## How does the gap between Zen's law and Vegard's law respond when the alloy is changed?

**Question.** I read the composition of a relaxed semiconductor alloy layer A$_{1-c}$B$_c$ from its cubic lattice parameter. As a model I assume end-member lattice parameters $a_A$ = 5.4 Å and $a_B$ = 5.6 Å, and I start at $c$ = 0.5. Vegard's law makes the lattice parameter linear in $c$. Zen's law makes the atomic volume linear in $c$. The two give different lattice parameters for the same layer.

What happens to the difference, in sign and size, if I change one thing at a time?

1. The composition drops to $c$ = 0.1.
2. B is exchanged for a component with a larger lattice parameter, assumed to be 5.8 Å.
3. B is exchanged for a component with a smaller lattice parameter than A, assumed to be 5.2 Å. Does the difference turn negative?
4. The layer is warmed until both end-member lattice parameters have grown by the same assumed factor, 1.01.
5. The end members become KCl and KBr, with $c$ the mole fraction of KBr.

And what does each change do to the composition I read if the layer obeys Zen's law but I use Vegard's?

---

**Answer.** The difference keeps its sign in all five cases. The error in composition does not: it reverses in case 3. Both statements follow from one short calculation.

### The difference between the two laws

Take an unstrained cubic alloy with the same number of atoms per cubic cell at every composition. The atomic volume is then proportional to $a^3$. With $0<c<1$ and $\Delta=a_B-a_A\neq0$, the two laws are

$$a_V=(1-c)a_A+c\,a_B,\qquad a_Z^3=(1-c)a_A^3+c\,a_B^3 .$$

Write the end members relative to the Vegard value: $a_A=a_V-c\Delta$ and $a_B=a_V+(1-c)\Delta$. Insert these into Zen's law. The terms linear in $\Delta$ cancel, which leaves

$$a_Z^3=a_V^3+3a_V\,c(1-c)\Delta^2+c(1-c)(1-2c)\Delta^3 .$$

The last two terms combine into

$$a_Z^3-a_V^3=c(1-c)\Delta^2\,\big[(2-c)a_A+(1+c)a_B\big].$$

Every factor on the right is positive, so $a_Z>a_V$ whichever end member is larger. Taking the cube root to second order in $\Delta$ gives the size:

$$\delta\equiv a_Z-a_V\simeq\frac{c(1-c)\,\Delta^2}{a_V}.$$

Suppose the layer obeys Zen's law and you invert Vegard's. You then read $c_{\rm app}=(a_Z-a_A)/\Delta$, so

$$c_{\rm app}-c=\frac{\delta}{\Delta}\simeq c(1-c)\frac{\Delta}{a_V}.$$

The error in composition is odd in $\Delta$ at this order, while $\delta$ is even. Since $\delta>0$, the error has the sign of $\Delta$: you overstate the component with the larger lattice parameter.

Inverting Vegard's law for a layer that obeys Zen's gives the error $c_{\rm app}-c$ plotted here against $c$, with the cube root unexpanded, for $a_A$ = 5.4 Å and three values of $a_B$. The error is positive at every intermediate composition for the two values of $a_B$ above $a_A$, and negative for the one below. In each case it is largest near the middle of the composition range and vanishes at the pure end members.

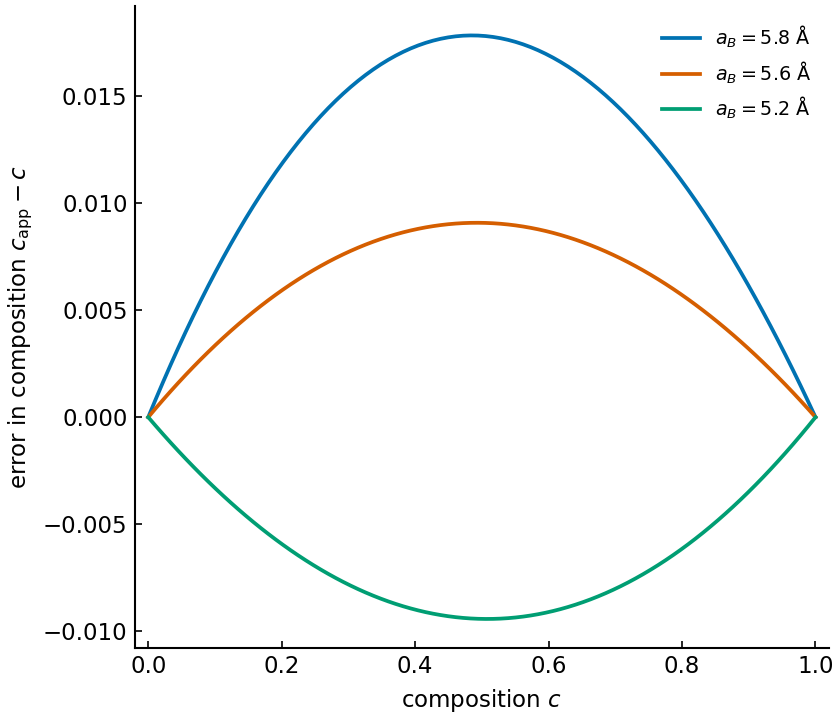

The same result fixes an apparent bowing. With the convention $a(c)=a_V-b\,c(1-c)$, an alloy that obeys Zen's law has $b\simeq-\Delta^2/a_V$. For your starting layer this is −0.00727 Å, although the atomic volume is strictly linear in $c$.

### Prediction by reasoning

Each factor below compares the leading-order $\delta$ with that of your starting layer.

**1. Less B.** The product $c(1-c)$ is largest at $c=1/2$, so the difference shrinks. The product alone gives a factor of 0.360. The mean lattice parameter in the denominator also falls, which brings the factor to 0.365. The error in composition shrinks by the same factor because $\Delta$ is unchanged. The leading-order bowing coefficient contains no factor $c(1-c)$, so it changes only through $a_V$.

**2. A larger B.** Here $\Delta$ doubles. Its square contributes a factor of 4, and the larger $a_V$ reduces this to 3.93. The error in composition contains one power of $\Delta$ fewer, so its factor is half as large, 1.96.

**3. A smaller B.** Now $\Delta$ has the same magnitude and the opposite sign. The square removes the sign, so $\delta$ stays positive. It even grows, by a factor of 1.04, because $a_V$ is smaller. The error in composition turns negative: you now read too little B. In both versions of the layer the larger component is overstated.

**4. Uniform expansion.** Multiply $a_A$ and $a_B$ by a common factor. Both laws then return lattice parameters multiplied by that factor, and so does their difference. Hence $\delta$ grows by the factor 1.01. The error $\delta/\Delta$ is unchanged, provided you use the end-member lattice parameters of the warm state. Neither statement needs the expansion in $\Delta$.

**5. KCl–KBr.** Both end members have the rock-salt structure, with equal numbers of ions per cubic cell, so the same formulas apply to a mixed crystal of that structure. The compiled lattice parameters at 300 K, listed by Wikipedia, are 6.29 Å for KCl and 6.6 Å for KBr. The mismatch $\Delta$ is larger than in your starting layer by a factor of 1.55. Its square would give 2.40, and the larger mean lattice parameter lowers this to 2.05. The difference is positive, and reading a Zen crystal with Vegard's law overstates KBr.

### Check by calculation

The column "full" uses the cube root in Zen's law without expanding it. Cases 2 to 5 keep $c$ = 0.5.

| Case | $\delta$, leading order (Å) | $\delta$, full (Å) | Full $\delta$ relative to start | $c_{\rm app}-c$, full |
|---|---:|---:|---:|---:|
| Start | 0.00182 | 0.00182 | 1 | 0.00909 |
| 1. Less B | 6.64 × 10⁻⁴ | 6.71 × 10⁻⁴ | 0.369 | 0.00335 |
| 2. Larger B | 0.00714 | 0.00713 | 3.92 | 0.0178 |
| 3. Smaller B | 0.00189 | 0.00189 | 1.04 | −0.00943 |
| 4. Uniform expansion | 0.00184 | 0.00184 | 1.01 | 0.00909 |
| 5. KCl–KBr | 0.00373 | 0.00373 | 2.05 | 0.0120 |

All signs and directions agree with the predictions. The largest relative gap between the two $\delta$ columns is 0.96 %, in case 1. It comes mainly from the next term of the expansion,

$$\frac{c(1-c)(1-2c)\Delta^3}{3a_V^2},$$

which vanishes at $c=1/2$ and therefore leaves the other rows untouched.

For KCl–KBr the apparent bowing coefficient is $b\simeq$ −0.0149 Å. This number follows from the two end members and the choice of law. No lattice parameter of a mixed crystal entered it, so it cannot tell you which law the mixed crystals obey. To decide that, you would need a composition determined independently of the lattice parameter, and an uncertainty in $a$ smaller than the $\delta$ in the table.